A defect with a fixed dipole moment $p$ normal to a monolayer is repeated in a hexagonal supercell of edge $a$, area $A=\tfrac{\sqrt3}{2}a^2$ and height $L$. Without a dipole correction, the copies above and below falsify its in-plane elastic dipole $P_{xx}$. The curves give this error for unscreened point dipoles, relative to an isolated layer with the same in-plane cell.

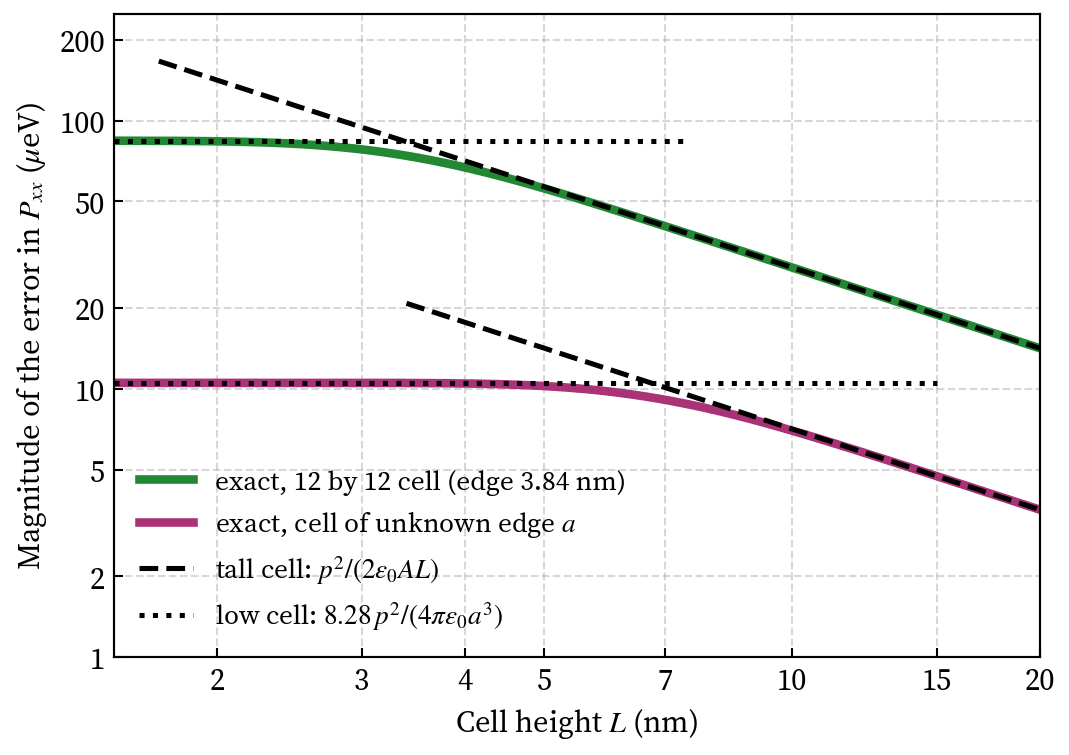

In a tall cell, only the plane-averaged field of the copies matters, and the error falls as $1/L$. In a low cell, the copies stack into columns that barely act on one another. The lateral dipole repulsion of the single layer is then cancelled entirely, which sets the plateau.

Both limits scale as $p^2$, so $p$ drops out where they meet:

$$L_\times=\frac{4\pi}{8.28\sqrt3}\,a\approx0.876\,a .$$

A stronger dipole lifts the curve but cannot move its bend sideways. Read $L_\times$ where the dashed and dotted lines of the magenta curve cross, and divide by 0.876: the edge is twice that of the green cell, so the hidden cell is 24 by 24.

The height is now free to reveal $p$. At the right-hand edge, the two errors stand in the inverse ratio of the cell areas, so both cells hold the same dipole.